# Chronoabsorptometry in transmission and internal reflection: solution key

**Question.** A potential step at a transparent planar electrode oxidises a dissolved species S to a coloured product P. Derive the absorbance as a function of time

1. for a beam at normal incidence, with a diffusion-limited step;
2. for the same beam, with finite electrode kinetics;
3. for an internally reflected beam that samples the solution by its evanescent field, with a diffusion-limited step.

Evaluate the results for a model of tri-*p*-tolylamine oxidised to its cation in acetonitrile.

## Premises and conventions

**Transport.** The solution fills $x>0$ and the electrode surface is at $x=0$. The solution is at rest and extends far beyond the diffusion layer. S and P move by planar diffusion with constant coefficients $D_S$ and $D_P$.

**Reaction.** The electrode reaction is $\mathrm{S}\rightleftharpoons \mathrm{P}+n\,e^-$. Neither species adsorbs or reacts in solution. At $t=0$ the concentrations are $C_S=C^*$ and $C_P=0$ everywhere. Anodic current $i$ is positive, and all of it belongs to this reaction. The electrode area is $A$, the charge passed since the step is $Q$, and the rate of conversion per area is

$$j(t)=\frac{i(t)}{nFA}.$$

**Optics.** Of the two species, P alone absorbs at the chosen wavelength, with decadic molar absorptivity $\varepsilon$. The absorbance $\mathcal A$ is decadic and is counted from its value just before the step. All other optical losses are constant in time.

**Potential.** The new potential is reached at $t=0$ and then held. "Diffusion-limited" means $C_S(0,t)=0$ for $t>0$.

## Part 0. Two tools

### The function $f(z)$

All three answers can be discussed with

$$f(z)=e^{z^2}\operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_z^\infty e^{z^2-u^2}\,du .$$

Putting $u=z+v$ gives

$$f(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2-2vz}\,dv. \tag{1}$$

Three properties follow for $z>0$.

- The integrand falls as $z$ grows, so $f$ decreases steadily from $f(0)=1$.
- Since $e^{-v^2}<1$ for $v>0$, we have $0<f(z)<1/(z\sqrt\pi)$. Hence $f\to0$ as $z\to\infty$.
- Expanding $e^{-2vz}$ in (1) and integrating term by term gives $f(z)=1-2z/\sqrt\pi+z^2-\dots$

### Surface concentrations from the flux

Let a bar denote the Laplace transform, $\bar g(s)=\int_0^\infty e^{-st}g(t)\,dt$. For P, the diffusion equation with zero initial concentration becomes

$$s\bar C_P=D_P\frac{d^2\bar C_P}{dx^2}.$$

The solution bounded at large $x$ is $\bar C_P=B\,e^{-x\sqrt{s/D_P}}$. P leaves the electrode at the rate $j$, so $-D_P\,\partial C_P/\partial x=j$ at $x=0$. This gives $B\sqrt{D_P s}=\bar j$, and therefore

$$\bar C_P(x,s)=\frac{\bar j(s)}{\sqrt{D_P s}}\,e^{-x\sqrt{s/D_P}}. \tag{2}$$

The depletion $C^*-C_S$ also starts from zero and obeys the diffusion equation with $D_S$. S reaches the electrode at the rate $j=D_S\,\partial C_S/\partial x$, so the same steps give, at the surface,

$$\bar C_S(0,s)=\frac{C^*}{s}-\frac{\bar j(s)}{\sqrt{D_S s}}. \tag{3}$$

## Part 1. Normal transmission, diffusion-limited step

**Step 1: absorbance as an integral.** In a slice of thickness $dx$ the Beer–Lambert law gives

$$\frac{dI}{I}=-(\ln 10)\,\varepsilon\, C_P(x,t)\,dx .$$

Integrating through the solution and dividing by $-\ln 10$,

$$\mathcal A(t)=\varepsilon\int_0^\infty C_P(x,t)\,dx. \tag{4}$$

**Step 2: the integral is the charge.** Let $\Gamma(t)$ be the integral in (4), the amount of P per area. With the diffusion equation,

$$\frac{d\Gamma}{dt}=\int_0^\infty D_P\frac{\partial^2C_P}{\partial x^2}\,dx=-D_P\left.\frac{\partial C_P}{\partial x}\right|_{x=0}=j(t),$$

because the gradient vanishes far from the electrode. Since $\Gamma(0)=0$, integration in time gives $\Gamma=Q/(nFA)$, and

$$\boxed{\mathcal A(t)=\frac{\varepsilon\,Q(t)}{nFA}} \tag{5}$$

No rate law entered. Equation (5) therefore holds for any course of the current under the premises, and $D_P$ does not appear in it.

**Step 3: the charge for the limiting step.** Setting $\bar C_S(0,s)=0$ in (3) gives

$$\bar j=C^*\sqrt{\frac{D_S}{s}}. \tag{6}$$

The inverse transform of $s^{-1/2}$ is $1/\sqrt{\pi t}$, so

$$j(t)=C^*\sqrt{\frac{D_S}{\pi t}},$$

which is the Cottrell equation. Integrating from $0$ to $t$, with $\int_0^t\tau^{-1/2}d\tau=2\sqrt t$,

$$\boxed{\mathcal A(t)=2\varepsilon C^*\sqrt{\frac{D_S t}{\pi}}} \tag{7}$$

A plot of $\mathcal A$ against $\sqrt t$ is a straight line through the origin with slope $2\varepsilon C^*\sqrt{D_S/\pi}$. The slope fixes the product $\varepsilon\sqrt{D_S}$ when $C^*$ is known. A plot of $\mathcal A$ against $Q/(nFA)$ has slope $\varepsilon$, which separates the two factors.

## Part 2. Normal transmission, finite kinetics

**Step 1: rate law.** At the new potential let the forward and backward rate constants be $k_f>0$ and $k_b\ge0$, both constant in time:

$$j(t)=k_fC_S(0,t)-k_bC_P(0,t).$$

Transform this, and insert (3) and (2) at $x=0$:

$$\bar j=\frac{k_fC^*}{s}-\frac{H}{\sqrt s}\,\bar j,\qquad H=\frac{k_f}{\sqrt{D_S}}+\frac{k_b}{\sqrt{D_P}}. \tag{8}$$

Solving for the flux,

$$\bar j=\frac{k_fC^*}{\sqrt s\,(\sqrt s+H)}. \tag{9}$$

**Step 2: the inverse transform.** Consider $g(t)=f(H\sqrt t)=e^{H^2t}\operatorname{erfc}(H\sqrt t)$. Differentiation gives

$$\frac{dg}{dt}=H^2g-\frac{H}{\sqrt{\pi t}},\qquad g(0)=1.$$

Its transform is $s\bar g-1=H^2\bar g-H/\sqrt s$. Hence

$$\bar g=\frac{1-H/\sqrt s}{s-H^2}=\frac{\sqrt s-H}{\sqrt s\,(\sqrt s-H)(\sqrt s+H)}=\frac{1}{\sqrt s\,(\sqrt s+H)}.$$

The point $s=H^2$ is covered by continuity, since $g$ is bounded and $\bar g$ is continuous for $s>0$. Comparison with (9) shows that

$$j(t)=k_fC^*e^{H^2t}\operatorname{erfc}(H\sqrt t). \tag{10}$$

**Step 3: the amount of product.** Integration in time divides the transform by $s$, so

$$\bar\Gamma=\frac{k_fC^*}{s^{3/2}(\sqrt s+H)}.$$

Write $p=\sqrt s$ and split the fraction:

$$\frac{1}{p^3(p+H)}=\frac{1}{H^2}\left[\frac{H}{p^3}-\frac{1}{p^2}+\frac{1}{p(p+H)}\right].$$

To check it, bring the bracket to the denominator $p^3(p+H)$. The numerator is $H(p+H)-p(p+H)+p^2=H^2$, as required.

The three terms have these inverse transforms:

- $s^{-3/2}$ gives $2\sqrt{t/\pi}$;
- $s^{-1}$ gives $1$;
- $1/[\sqrt s(\sqrt s+H)]$ gives $g(t)$, by Step 2.

Multiplying $\Gamma$ by $\varepsilon$, as (4) requires,

$$\boxed{\mathcal A(t)=\frac{\varepsilon k_fC^*}{H^2}\left[2H\sqrt{\frac t\pi}+e^{H^2t}\operatorname{erfc}(H\sqrt t)-1\right]} \tag{11}$$

**Step 4: limits.**

*Early times, $H\sqrt t\to0$.* The expansion from Part 0 cancels the terms of order zero and one in the bracket and leaves $H^2t$. Thus $\mathcal A\to\varepsilon k_fC^*t$. The absorbance starts linearly in $t$, with a slope set by the forward rate constant.

*Late times, $H\sqrt t\to\infty$.* Here $f\to0$, and

$$\mathcal A\to\frac{\varepsilon k_fC^*}{H^2}\left[2H\sqrt{\frac t\pi}-1\right].$$

This is a straight line in $\sqrt t$. It meets the axis $\mathcal A=0$ at $\sqrt t=\sqrt\pi/(2H)$, from which $H$ follows.

*Fast, irreversible reaction.* With $k_b=0$ we have $k_f/H=\sqrt{D_S}$. Letting $k_f\to\infty$ at fixed $t$ then turns (11) into (7).

## Part 3. Internal reflection, diffusion-limited step

**Step 1: the sampling depth.** Light of vacuum wavelength $\lambda$ travels in a substrate of refractive index $n_1$. It meets the flat interfaces at angle $\theta$ from the normal. A uniform, transparent electrode film lies between the substrate and the solution, whose index is $n_2$. The wave-vector component along the interfaces is the same in every layer and equals $2\pi n_1\sin\theta/\lambda$. In the solution the normal component therefore obeys

$$k_x^2=\left(\frac{2\pi}{\lambda}\right)^2\left(n_2^2-n_1^2\sin^2\theta\right).$$

For $n_1\sin\theta>n_2$ this is negative. The field amplitude then decays as $e^{-|k_x|x}$ and its square as $e^{-2|k_x|x}$. Define $d$ as the depth at which the **squared** field has fallen by the factor $e$:

$$|E|^2\propto e^{-x/d},\qquad d=\frac{1}{2|k_x|}=\frac{\lambda}{4\pi\sqrt{n_1^2\sin^2\theta-n_2^2}}. \tag{12}$$

**Step 2: absorbance as a weighted integral.** The power absorbed per volume is proportional to $\varepsilon C_P|E|^2$. Two further premises are made: the absorption per reflection is weak, so terms of first order in it are kept, and the product leaves $n_2$ unchanged. Then $|E|^2$ may be taken from (12). If a fraction $w$ of the power is lost at each of $N$ reflections, $\mathcal A=-N\log_{10}(1-w)$, which is $Nw/\ln10$ to first order. The absorbance is thus linear in the absorbed power:

$$\mathcal A_{\mathrm{ir}}(t)=K\varepsilon\int_0^\infty C_P(x,t)\,e^{-x/d}\,dx. \tag{13}$$

The dimensionless constant $K$ contains the number of reflections and the field strength at the surface. It does not depend on time.

**Step 3: the product profile.** Inserting (6) in (2),

$$\bar C_P(x,s)=C^*\sqrt{\frac{D_S}{D_P}}\;\frac{e^{-x\sqrt{s/D_P}}}{s}.$$

At $x=0$ this is the transform of a constant, so the surface concentration of P jumps to $C^*\sqrt{D_S/D_P}$ and stays there. The bounded solution of the diffusion equation with this surface value and zero initial value is

$$C_P(x,t)=C^*\sqrt{\frac{D_S}{D_P}}\;\operatorname{erfc}\!\left(\frac{x}{2\sqrt{D_Pt}}\right). \tag{14}$$

**Step 4: the integral.** Put $L=\sqrt{D_Pt}$ and

$$J=\int_0^\infty e^{-x/d}\operatorname{erfc}\!\left(\frac{x}{2L}\right)dx .$$

The derivative of $\operatorname{erfc}(x/2L)$ is $-e^{-x^2/4L^2}/(L\sqrt\pi)$. Integration by parts gives

$$J=d-\frac{d}{L\sqrt\pi}\int_0^\infty e^{-x/d-x^2/4L^2}\,dx .$$

Complete the square:

$$\frac{x^2}{4L^2}+\frac xd=\left(\frac{x}{2L}+\frac Ld\right)^2-\frac{L^2}{d^2}.$$

With $u=x/2L+L/d$ and $dx=2L\,du$, the remaining integral is

$$2L\,e^{L^2/d^2}\int_{L/d}^\infty e^{-u^2}du=L\sqrt\pi\,e^{L^2/d^2}\operatorname{erfc}\!\left(\frac Ld\right).$$

Therefore $J=d\left[1-e^{L^2/d^2}\operatorname{erfc}(L/d)\right]$.

**Step 5: normalisation.** Since $L/d=a\sqrt t$ with $a=\sqrt{D_P}/d$, equations (13) and (14) give

$$\mathcal A_{\mathrm{ir}}(t)=K\varepsilon C^*d\sqrt{\frac{D_S}{D_P}}\left[1-e^{a^2t}\operatorname{erfc}(a\sqrt t)\right].$$

By Part 0 the bracket tends to $1$ as $t\to\infty$. The prefactor is thus the limiting absorbance $\mathcal A_{\mathrm{ir}}(\infty)$, and

$$\boxed{\frac{\mathcal A_{\mathrm{ir}}(t)}{\mathcal A_{\mathrm{ir}}(\infty)}=1-e^{a^2t}\operatorname{erfc}(a\sqrt t),\qquad a=\frac{\sqrt{D_P}}{d}} \tag{15}$$

The constants $K$, $\varepsilon$, $C^*$ and $D_S$ have cancelled. The shape of the transient depends on the diffusion coefficient of the product and on the sampling depth.

**Step 6: limits.** For $a\sqrt t\to0$ the bracket tends to $2a\sqrt{t/\pi}$, and $\mathcal A_{\mathrm{ir}}\to2K\varepsilon C^*\sqrt{D_St/\pi}$. This is $K$ times the transmission result (7): the product still lies well within the depth $d$. At long times the sampled region is filled to the constant surface concentration, and the signal levels off, whereas (7) keeps growing.

## Part 4. Numerical illustration

Tri-*p*-tolylamine is S, its singly charged cation is P, and $n=1$. The material parameters below are assumed values of a model solution in acetonitrile, and the results belong to that model.

| Quantity | Value | Status |
|---|---|---|
| $C^*$ | 1 mol m⁻³ | given |
| $D_S$ | 1.6 × 10⁻⁵ cm² s⁻¹ | assumed |
| $D_P$ | 1.3 × 10⁻⁵ cm² s⁻¹ | assumed |
| $\varepsilon$ at $\lambda$ | 2000 m² mol⁻¹ | assumed |
| $\lambda$ | 670 nm | given |
| $n_1$ (substrate) | 1.8 | assumed |
| $n_2$ (solution) | 1.34 | assumed |
| $\theta$ | 60° | given |

**Transmission, limiting step.** At $t=$ 0.01 s, equation (7) gives $\mathcal A=$ 0.00903. By (5) the charge per area is $F\mathcal A/\varepsilon=$ 0.435 C m⁻².

**Transmission, finite kinetics.** For a step to a less positive potential, assume $k_f=$ 0.02 cm s⁻¹ and $k_b=$ 0.004 cm s⁻¹. At the same time (8) gives $H\sqrt t=$ 0.611, and (11) gives $\mathcal A=$ 0.00270. This is 0.300 of the diffusion-limited value.

**Internal reflection, limiting step.** Here $n_1\sin\theta=$ 1.56 exceeds $n_2$, so the field is evanescent, and (12) gives $d=$ 66.9 nm. At $t=$ 10⁻⁵ s, $a\sqrt t=$ 1.70, and (15) gives $\mathcal A_{\mathrm{ir}}(t)/\mathcal A_{\mathrm{ir}}(\infty)=$ 0.709.

The half-rise time follows from $f(z)=1/2$. Since $f$ decreases steadily, there is one root, $z=$ 0.769. With $a\sqrt t=z$,

$$t_{1/2}=\frac{z^2d^2}{D_P},$$

which is 2.04 × 10⁻⁶ s for this model.

The internally reflected signal starts along the square-root law and then bends over towards its limiting value. The plot shows the ratio (15) against time on logarithmic axes, with $D_P=$ 1.3 × 10⁻⁵ cm² s⁻¹ and $d=$ 66.9 nm held fixed, together with its early-time limit $2a\sqrt{t/\pi}$, which has the time dependence of the transmission result (7). At the marked half-rise time this limit already gives 0.868 instead of 1/2.

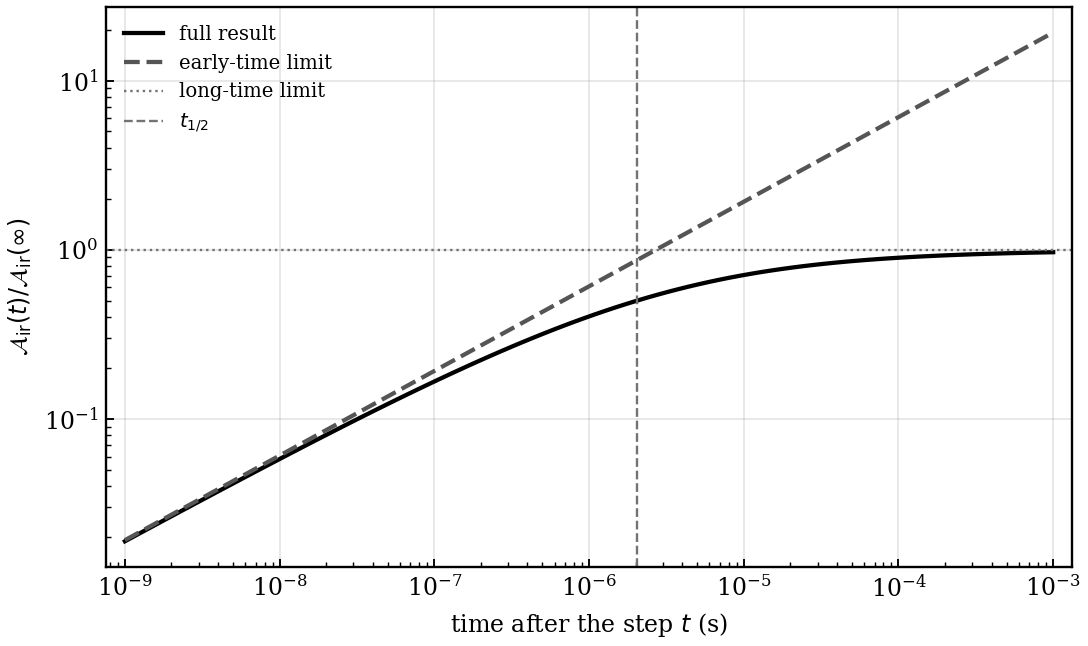

